Electronic friction on a slow ion: the phase-shift formula

RESULT AND CONVENTIONS

An ion moves at constant velocity v through a uniform electron gas at zero temperature. Its electronic stopping, defined as the energy lost per unit path and counted positive, is

S = n m v v_F σ_tr(k_F)   (1)

σ_tr(k_F) = (4π/k_F²) Q,   Q = Σ_l (l+1) sin²(δ_l − δ_{l+1}),   l = 0, 1, 2, …   (2)

Here n is the electron density, m the electron mass, k_F the Fermi wavevector, v_F = ħk_F/m the Fermi velocity and σ_tr the transport cross-section of the screened ion. The phase shifts δ_l are taken at k_F. The friction coefficient is γ = S/v.

The stopping is linear in v. It is nonlinear in the strength of the scattering potential, because the phase shifts enter through sin² and need not be small.

Premises shared by both derivations:

• The electrons are independent and feel one spherical potential V(r) that moves rigidly with the ion.
• V vanishes beyond a finite radius, and rV(r) stays bounded at r = 0.
• Both spin states are equally occupied, so n = k_F³/(3π²).
• The speed satisfies v ≪ v_F, and terms of first order in v are kept in the force.

The radial function u_l(r), which is r times the radial part of the wavefunction, obeys

u_l″ = [l(l+1)/r² + U(r) − k²] u_l,   mV = ħ²U/2   (3)

It vanishes at r = 0 and is normalised so that at large r

u_l → sin(kr − lπ/2 + δ_l)   (4)

An attractive potential that is switched on weakly gives positive δ_l in this convention.

DERIVATION 1: MOMENTUM BALANCE IN THE ION'S FRAME

Step 1. The incoming electrons.
In the frame of the ion the potential is static, so each collision conserves the electron's energy. The gas drifts past with velocity −v. With q = mv/ħ, an electron of wavevector k in this frame has wavevector k + q in the frame of the gas. The occupation is therefore f(k) = f₀(|k + q|), where f₀ is 1 below k_F and 0 above.

Step 2. The exclusion principle.
Let W(k→k′) be the scattering rate between two states. The momentum given to the ion per unit time is the sum over k and k′ of

W(k→k′) f(k) [1 − f(k′)] ħ(k − k′)

For a central potential W depends on the common length of k and k′ and on the angle between them, so W(k→k′) = W(k′→k). The part with f(k)f(k′) then changes sign when k and k′ are exchanged, and its sum is zero. The force can be computed as if the final states were empty.

Step 3. The force.
With both spin states counted, electrons in d³k have density f d³k/(4π³) and speed ħk/m. A deflection by θ removes the momentum ħk(1 − cosθ) along k. The transverse part averages to zero by axial symmetry. Define

σ_tr(k) = ∫ (1 − cosθ) |f_k(θ)|² dΩ   (5)

where f_k(θ) is the scattering amplitude. The force on the ion is then the vector

F = (ħ²/m) ∫ [d³k/(4π³)] f₀(|k + q|) k σ_tr(k) **k**   (6)

where the bold **k** is the wavevector and the plain k its length.

Step 4. First order in v.
Expand f₀(|k + q|) = f₀(k) + (q·k̂) f₀′(k), with k̂ the unit vector along **k** and f₀′(k) = −δ(k − k_F). The first term gives zero by symmetry. In the second, the angular average of k̂(q·k̂) is q/3. Hence

F = −(ħ²/m) · [1/(4π³)] · (4π/3) k_F⁴ σ_tr(k_F) q
  = −[k_F³/(3π²)] ħk_F σ_tr(k_F) v
  = −n m v_F σ_tr(k_F) v

The force opposes the motion. Its magnitude is the energy lost per unit path, which is (1). The cross-section enters at k_F because f₀′ selects the Fermi surface.

Step 5. The cross-section in partial waves.
The amplitude belonging to (4) is

f_k(θ) = (1/k) Σ_l (2l+1) e^{iδ_l} sinδ_l P_l(cosθ)

Orthogonality of the Legendre polynomials gives

∫ |f_k|² dΩ = (4π/k²) Σ_l (2l+1) sin²δ_l

The term with cosθ couples neighbouring l through

∫ x P_l(x) P_{l+1}(x) dx = 2(l+1)/[(2l+1)(2l+3)],   x from −1 to 1

so that

∫ cosθ |f_k|² dΩ = (8π/k²) Σ_l (l+1) sinδ_l sinδ_{l+1} cos(δ_l − δ_{l+1})

In the first sum write 2l+1 = (l+1) + l and shift the index in the part with l:

Σ_l (2l+1) sin²δ_l = Σ_l (l+1) [sin²δ_l + sin²δ_{l+1}]

The difference of the two integrals contains, for each l, the combination

sin²a + sin²b − 2 sin a sin b cos(a − b) = sin²(a − b)

with a = δ_l and b = δ_{l+1}. This gives (2) and completes the first derivation.

DERIVATION 2: ENERGY ABSORBED FROM A SLOWLY SHAKEN ION

This route works in the frame of the gas and uses no cross-section.

Step 1. Friction as absorbed power.
Let the ion oscillate along z with displacement A cos ωt, where A is small. A friction force −γ times the velocity dissipates the mean power γA²ω²/2. To first order in A the electrons feel the perturbation −A cos ωt ∂V/∂z. Fermi's golden rule, with amplitude A/2 for absorption and the reverse process subtracted, gives

P = ħω (2π/ħ)(A²/4) · 2 Σ_{a,b} |⟨b|∂V/∂z|a⟩|² (f_a − f_b) δ(E_b − E_a − ħω)

The states a and b are exact orbital states in the potential V, and the factor 2 counts spin. As ω → 0, f_a − f_b tends to ħω δ(E_a − E_F), where E_F is the Fermi energy. Equating the two powers yields

γ = 2πħ Σ_{a,b} |⟨b|∂V/∂z|a⟩|² δ(E_a − E_F) δ(E_b − E_F)   (7)

Bound states lie below zero energy and drop out, since E_F > 0.

Step 2. States and angular factors.
Scattering states normalised per unit energy have the radial function [(2/π) m/(ħ²k)]^{1/2} u_l. The two delta functions in (7) then set both energies to E_F and leave sums over l and the magnetic number μ. Since ∂V/∂z = V′(r) cosθ, the matrix element links l to l+1 at equal μ. The squared angular factor, summed over μ from −l to l, is

Σ_μ [(l+1)² − μ²]/[(2l+1)(2l+3)] = (l+1)/3

Step 3. The radial integral.
Put a = u_l, b = u_{l+1} and L = l+1, both at the same k. Consider

w = −a′b′ + (U − k² + L²/r²) ab + (L/r)(ab′ − a′b)   (8)

By (3), a″ = [L(L−1)/r² + U − k²]a and b″ = [L(L+1)/r² + U − k²]b. The derivatives of the pieces of (8) are

(−a′b′)′ = −(U − k²)(ab)′ − (L²/r²)(ab)′ + (L/r²)(ab′ − a′b)
[(U − k²)ab]′ = U′ab + (U − k²)(ab)′
[(L²/r²)ab]′ = (L²/r²)(ab)′ − (2L²/r³)ab
[(L/r)(ab′ − a′b)]′ = −(L/r²)(ab′ − a′b) + (2L²/r³)ab

The last line uses (ab′ − a′b)′ = 2(L/r²)ab. The sum is w′ = U′ab, so the wanted integral is the difference of w at its ends.

At r = 0, a varies as r^L and b as r^{L+1}, so w vanishes. At large r the terms with 1/r and 1/r² vanish, and (4) gives

w → −k² cos(π/2 + δ_l − δ_{l+1}) = k² sin(δ_l − δ_{l+1})

Therefore

∫ u_l V′ u_{l+1} dr = (ħ²/m)(k²/2) sin(δ_l − δ_{l+1})   (9)

Step 4. Assembly.
Multiplying (9) by the normalisation (2/π) m/(ħ²k) gives the radial matrix element (k/π) sin(δ_l − δ_{l+1}). Each pair l, l+1 occurs twice in (7), once in each order. Hence

γ = 2πħ · 2 · Σ_l [(l+1)/3] (k_F²/π²) sin²(δ_l − δ_{l+1}) = [4ħk_F²/(3π)] Q   (10)

Inserting n = k_F³/(3π²) and v_F = ħk_F/m into n m v_F (4π/k_F²) Q gives the same expression. Thus γv is the stopping (1) with (2).

NITROGEN IN A GAS OF r_s = 1.5

The density parameter r_s is defined by (4π/3)(r_s a₀)³ n = 1, with a₀ the Bohr radius. It follows that k_F = (9π/4)^{1/3}/(r_s a₀). For r_s = 1.5:

n = 477 nm⁻³
k_F = 24.2 nm⁻¹
v_F = 2.80 × 10⁶ m/s

A nitrogen ion of mass 14.003 amu and energy 5000 eV has v = 2.62 × 10⁵ m/s, which is 0.0938 v_F.

The phase shifts are constrained by the Friedel sum rule. For complete screening of a nucleus of charge Z₁ it reads

Z₁ = (2/π) Σ_l (2l+1) δ_l(k_F)   (11)

Here each δ_l(k) is continuous in k and tends to zero as k → ∞, so that electrons bound to the ion are counted too. Adding π to one phase shift changes (11) but leaves (2) unchanged.

As a model of the ion, take the assumed values δ₀ = 5.6 and δ₂ = 0.1, in radians, and assume δ_l = 0 for l ≥ 3. The sum rule then fixes

δ₁ = (πZ₁/2 − δ₀ − 5δ₂)/3   (12)

For Z₁ = 7 this is δ₁ = 1.63, and

Q = sin²(δ₀ − δ₁) + 2 sin²(δ₁ − δ₂) + 3 sin²δ₂ = 2.57
σ_tr = 0.0552 nm²
γ = 6.72 × 10⁻¹⁴ kg/s
S = 110 eV/nm

These are results of the assumed phase shifts. With δ₀ = 5.9 assumed instead, and δ₁ again taken from (12), the stopping becomes 123 eV/nm. The sum rule is one condition on three phase shifts and does not determine S by itself.

HOW THE STOPPING OSCILLATES WITH Z₁

For a weak potential with δ_l = c_l Z₁ and all phase shifts small, (2) gives S ∝ Z₁² to leading order. This dependence has no oscillation.

Now let Z₁ run from 4 to 10 at fixed v and r_s, and assume that δ₀ and δ₂ keep the first set of values above while δ₁ follows (12). Writing each sin² through the cosine of the double angle gives

Q = C − B cos(2δ₁ − χ)   (13)
C = 3/2 + 3 sin²δ₂
B e^{iχ} = (e^{2iδ₀} + 2e^{2iδ₂})/2

By (12), 2δ₁ grows by π/3 for each unit of Z₁. The stopping is therefore periodic in Z₁ with period 6 within this model. The six units are the six electrons of a filled p shell: δ₁ rises by π as they are added. The amplitude cannot vanish, because B = |e^{2iδ₀} + 2e^{2iδ₂}|/2 ≥ 1/2.

Z₁     Q     S in eV/nm
4     0.492     21.1
5     1.38     58.9
6     2.41     103
7     2.57     110
8     1.68     72.2
9     0.647     27.7
10     0.492     21.1

With Z₁ treated as continuous, the maximum lies where 2δ₁ = π + χ, at Z₁ = 6.63. Among the whole numbers in the table, nitrogen has the largest stopping. The oscillation follows from (2) together with phase shifts that pass through a range of π; formula (2) alone does not fix how they vary with Z₁.

With δ₀ = 5.9 the stopping swings more widely with Z₁ than with δ₀ = 5.6, and its maximum lies at a slightly larger Z₁. The plot shows both cases over one period, with Z₁ treated as continuous and δ₁ taken from (12), at fixed δ₂ = 0.1, r_s = 1.5 and v = 0.0938 v_F.

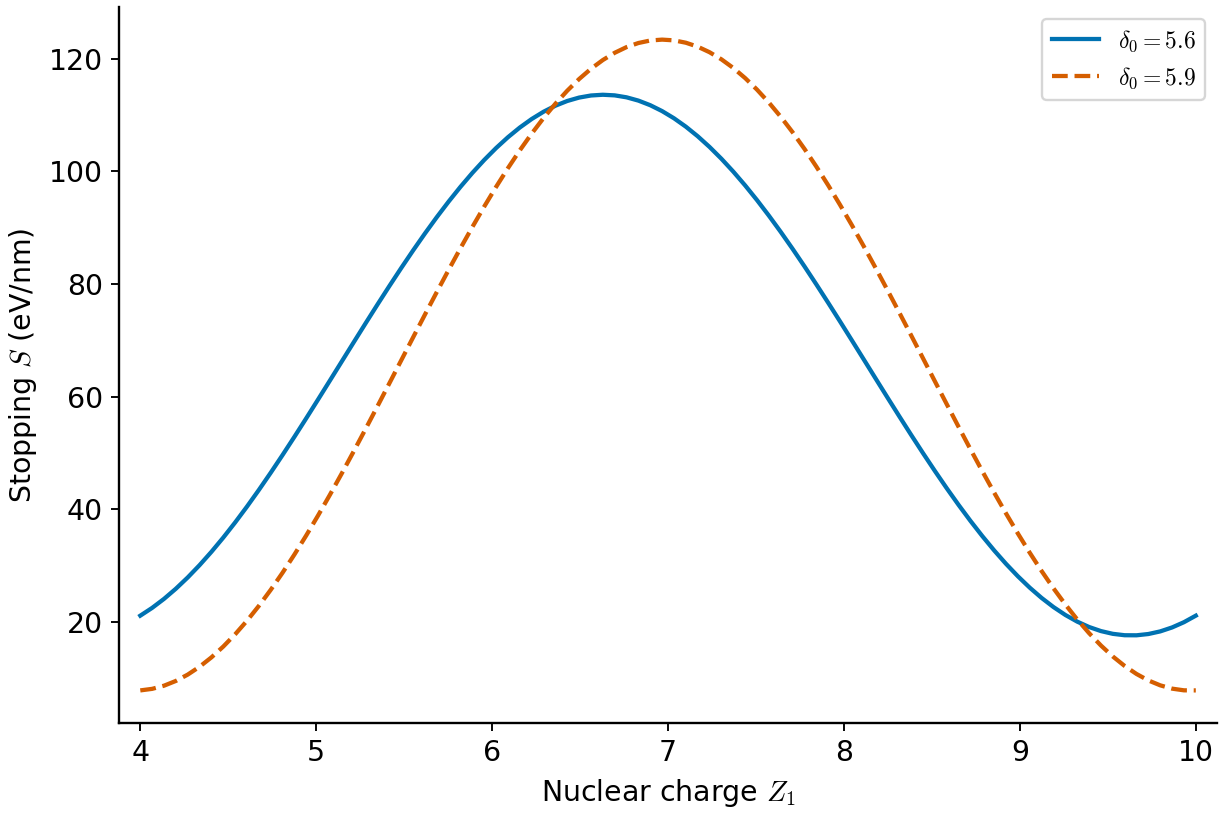

WHAT EACH ROUTE ASSUMES

Both routes use the shared premises listed at the start. They differ in the following points.

Derivation 1, momentum balance:
• The ion keeps its velocity during a collision, so scattering is elastic in its frame.
• Electrons arrive from and leave to distances where the potential has vanished, so each event is described by a cross-section.
• Forward and reverse scattering rates are equal, which removes the exclusion factors.
• k⁴σ_tr(k) varies smoothly across a width mv/ħ around k_F, which permits the expansion in v.
• No expansion in the displacement of the ion is made.

Derivation 2, absorbed power:
• The displacement is small enough for first-order perturbation theory in A. The potential V itself is treated to all orders through the exact states.
• The screened potential follows the oscillating ion without delay or change of shape.
• The matrix elements are continuous in energy at E_F, so the limit ω → 0 exists.
• The coefficient γ found in that limit also governs steady motion at small v.
• Neither a scattering amplitude nor a momentum balance is needed. The phase-shift differences come directly from the force matrix element (9).